# Channel-limited power gain of a long-channel silicon FET

## Premises and scales

- Saturated p-channel device: gradual channel, constant mobility $\mu$, no bulk-charge variation, zero channel charge at the drain end.
- Voltages are magnitudes. $V_0$ is the gate overdrive, $L$ the channel length, and time dependence is $e^{j\omega t}$.
- $C_{gd}=0$. A frequency-independent $g_{ds}$ loads the output. Gate-metal resistance $R_g$ is zero unless stated.
- $f_T=g_m/(2\pi C_{gs})$. The extrapolated $f_{max}$ is where the low-frequency $f^{-2}$ line of power gain $U$ reaches 1.

From $g_m,g_{ds},C_{gs},R_i,R_g$, dimensional analysis gives

$$\frac{f_{max}}{f_T}=\Phi(A_0,\;g_mR_i,\;g_mR_g),\qquad A_0=\frac{g_m}{g_{ds}}.$$

The channel fixes $g_mR_i$, so $A_0$ and $\rho=g_mR_g$ remain.

## Channel resistance

Let $z$ be the distance from the drain end divided by $L$. The static local overdrive is $u=V_0\sqrt z$. For a small change $v$ of it, set $\varphi\propto uv$. Drift and continuity give

$$\varphi''=\frac{j\Omega}{\sqrt z}\,\varphi,\qquad \Omega=\frac{\omega L^2}{\mu V_0},\qquad \varphi(0)=0.$$

With $\varphi'(0)=1$,

$$\varphi=\sum_{k\ge0} n_k(j\Omega)^k z^{1+3k/2},\quad n_0=1,\quad n_k=\frac{n_{k-1}}{(1+3k/2)(3k/2)}.$$

Write $N=\varphi(1)$ and $B=\varphi'(1)$. The drain current gives $y_{21}=g_m/N$. The difference between source and drain currents gives

$$y_{11}=g_m\frac{B-1}{N}=g_m\left[\tfrac23 j\Omega+\tfrac4{45}\Omega^2+O(\Omega^3)\right].$$

A series $R_i$–$C_{gs}$ branch has $y_{11}=j\omega C_{gs}+\omega^2C_{gs}^2R_i+O(\omega^3)$. Matching terms:

$$\omega C_{gs}=\tfrac23 g_m\Omega,\qquad R_i=\frac{1}{5g_m},\qquad f_T=\frac{3\mu V_0}{4\pi L^2}.$$

## Power-gain limit

Since $y_{12}=0$, conjugate matching at both ports gives

$$U=\frac{|y_{21}|^2}{4\,\mathrm{Re}\,y_{11}\,g_{ds}}.$$

In the lumped circuit $y_{21}=g_m/(1+j\omega R_iC_{gs})$. The denominators cancel:

$$U=\frac{1}{4R_ig_{ds}}\left(\frac{f_T}{f}\right)^2
\quad\Rightarrow\quad
\boxed{\frac{f_{max}}{f_T}=\frac12\sqrt{5A_0}}$$

The ratio equals 1 at $A_0=4/5$, is smaller below and larger above. This square-root law has no correction in the lumped circuit.

**Length scaling.** At fixed $A_0$, $f_{max}\propto\mu V_0L^{-2}$. If instead $g_{ds}=I/(E_AL)$ with fixed $E_A$, then $I=g_mV_0/2$ gives $A_0=2E_AL/V_0$ and $f_{max}\propto\mu V_0^{1/2}L^{-3/2}$.

## Gate-metal resistance

$R_g$ adds to $R_i$:

$$\frac{f_{max}}{f_T}=\frac12\sqrt{\frac{A_0}{1/5+\rho}}.$$

- $\rho\ll1/5$: $\tfrac12\sqrt{5A_0}\,(1-\tfrac52\rho)$. The channel sets the limit.
- $\rho\gg1/5$: $\tfrac12\sqrt{A_0/\rho}\,\left(1-\tfrac1{10\rho}\right)$. The metal sets it.
- Crossover: $R_g=R_i$, where $f_{max}$ is lower by $\sqrt2$.

Because $\rho\ge0$, the boxed value is an upper bound.

## Frequency and intrinsic gain

The distributed channel gives

$$U=\frac{A_0}{4D},\qquad D=\mathrm{Re}[(B-1)N^*].$$

**Low frequency.** Let $x=f/f_T=2\Omega/3$ and $b_k=(1+3k/2)n_k$. Expansion gives $D=d_2\Omega^2+d_4\Omega^4+\dots$, with $d_2=4/45$ and $d_4=b_4+b_2n_2-b_1n_3-b_3n_1$. Hence

$$U=\frac{5A_0}{4x^2}\left(1-\beta x^2+\dots\right),\qquad \beta=\frac{9d_4}{4d_2}=0.00530.$$

Let $f_1$ be the $U=1$ root continued from small $A_0$. Then

$$\frac{f_1}{f_{max}}=1-\tfrac58\beta A_0+O(A_0^2).$$

Setting $\beta x^2=1$ on the extrapolated line defines a nominal crossover $A_0=4/(5\beta)=151$.

**High frequency.** The solution is $\varphi\propto\sqrt z\,I_{2/3}(\xi z^{3/4})$, with $\xi=\tfrac43\sqrt{j\Omega}$. Its large-argument expansion yields

$$D\simeq K\Omega^{-2/3}e^{4\sqrt{2\Omega}/3}\left[1+\frac{5}{48\sqrt{2\Omega}}\right],\quad K=\frac{3\,\Gamma(5/3)^2(3/2)^{4/3}}{8\sqrt2\,\pi}.$$

Solving $4D=A_0$ for $A_0\to\infty$:

$$\frac{f_1}{f_T}=\frac3{16}\left[\ln A_0+\tfrac43\ln\ln A_0+O(1)\right]^2.$$

The square root has become a squared logarithm.

The intrinsic gain $A_0$ needed for $U=1$ is plotted against $f/f_T$ for the distributed channel and for the extrapolated low-frequency line, both with $R_g=0$. The curves merge at low gain. Towards and beyond the nominal crossover at $A_0=151$ the distributed channel needs increasingly more gain than the extrapolation, so at a given $A_0$ its $f_1$ falls further below $f_{max}$.

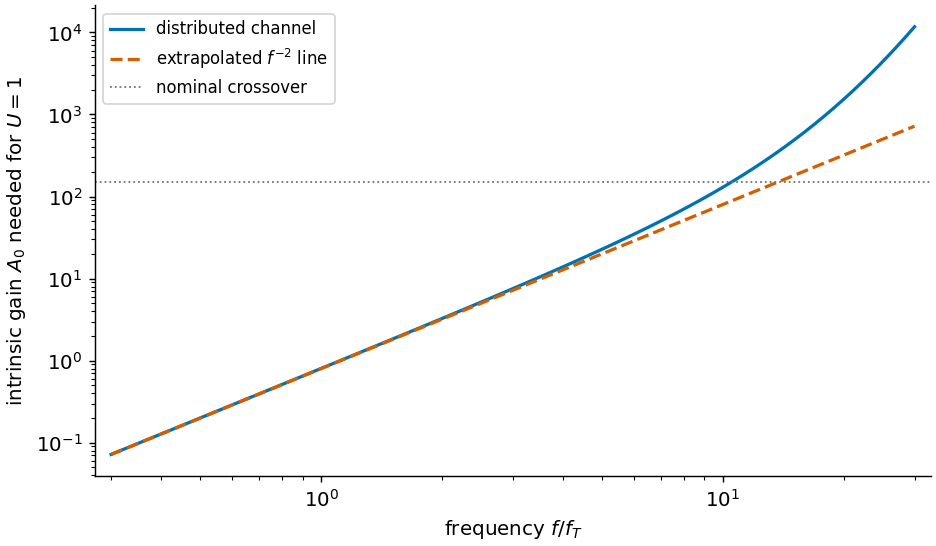

## Numbers

Model device: $L=0.35$ µm, $A_0=30$; assumed $\mu=100$ cm²/(V s), $V_0=0.5$ V and $g_m=0.01$ A/V.

| Quantity | Value |
|---|---:|
| $f_T$ | 9.74 GHz |
| $f_{max}/f_T$ | 6.12 |
| extrapolated $f_{max}$ | 59.7 GHz |
| $R_i$, also the crossover $R_g$ | 20 Ω |
| $f_1/f_{max}$, first order | 0.901 |
| $f_1/f_{max}$, series root | 0.921 |
| $f_1$ | 55.0 GHz |

The device lies below the nominal crossover in $A_0$. Its extrapolated $f_{max}$ exceeds the distributed model's $f_1$.